# Finding a spring ratio from a sublattice shift

Silicon's atoms form two interlocking sublattices, A and B. In a simple spring model, $\alpha$ is the stiffness against stretching bonds and $\beta$ the stiffness against bending the angles between them. Suppose the material's preferred size varies as a gentle wave through the crystal, and the atoms relax. How far their displacements depart from those of a smooth elastic solid is enough to reveal $\beta/\alpha$.

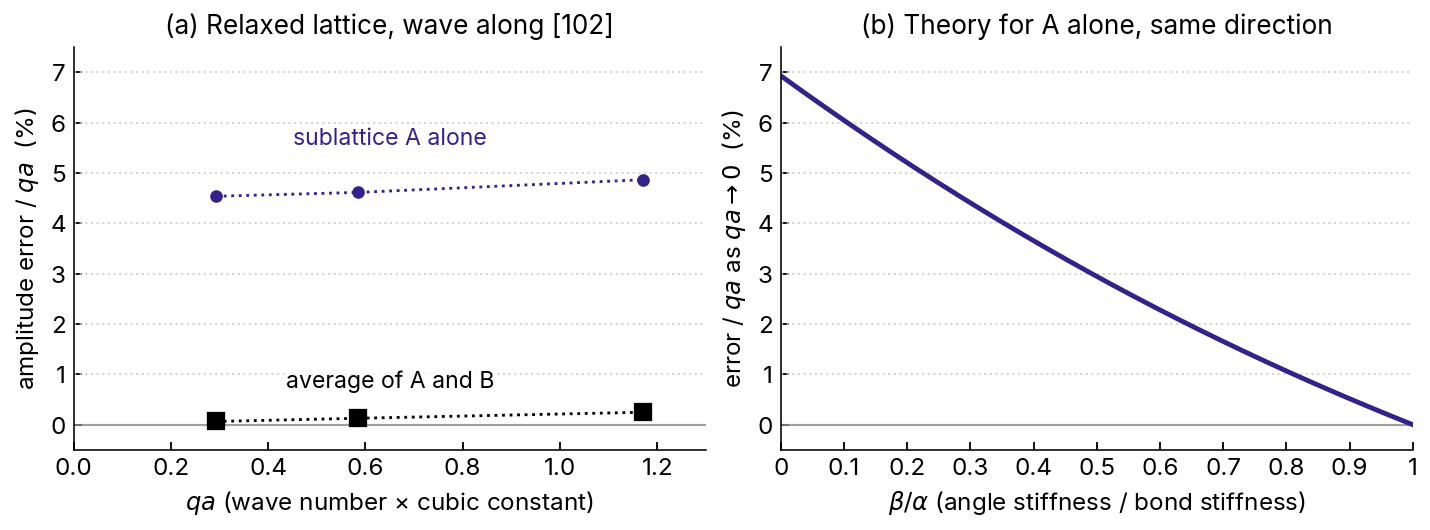

**Derivation.** Let the displacement wave have amplitude $U$ and wave number $q$. Strain is the change of displacement with position, so the shear is $\gamma = g\,qU$. The number $g$ depends on the wave's direction and on $\beta/\alpha$, and follows from the balance of forces in the smooth solid.

Shear also pushes the sublattices apart, by a distance $\zeta a\gamma/4$, where $a$ is the cubic lattice constant. The crystal chooses $\zeta$ to minimise its energy, which is proportional to

$$\alpha(1-\zeta)^2+\beta(1+\zeta)^2 .$$

Setting the derivative to zero gives $\alpha(1-\zeta)=\beta(1+\zeta)$, hence

$$\zeta=\frac{\alpha-\beta}{\alpha+\beta}.$$

Each sublattice lies half the shift from their average. For long waves, the relative error of A alone is therefore

$$\frac{\zeta a\gamma/8}{U}=\frac{\zeta g}{8}\,qa .$$

Divided by $qa$, this error must approach a constant. In the average of A and B the two half-shifts cancel. What remains is of order $(qa)^2$, because inversion about the centre of a bond swaps A with B and rules out a first-order term. Divided by $qa$, the average's error must therefore shrink to zero.

**Test.** In panel (a), follow each row of points to the left. The black squares sink towards zero, roughly halving in height each time $qa$ halves. The blue points level off well above zero, as a first-order error should.

Now use that levelling-off height to find the springs. Continue the blue points gently to $qa=0$, carry the height across to panel (b), and drop straight down from the curve to the horizontal axis. Since the curve falls all the way, only one ratio fits.

How sharp is the answer? Between $\beta/\alpha=0.2$ and $0.3$ the curve drops by about 0.8, so misjudging the height by 0.1 moves the ratio by only about 0.01.

The lattice in panel (a) was relaxed with $\alpha=3.0$ and $\beta=0.85$ eV/Å², rough values for silicon. Divide the second by the first and compare the result with your reading.

The right-hand end of the curve shows when this method loses its signal. At $\beta=\alpha$ the formula gives $\zeta=0$: the sublattices no longer shift apart, and A alone becomes as good a guide to long waves as the average.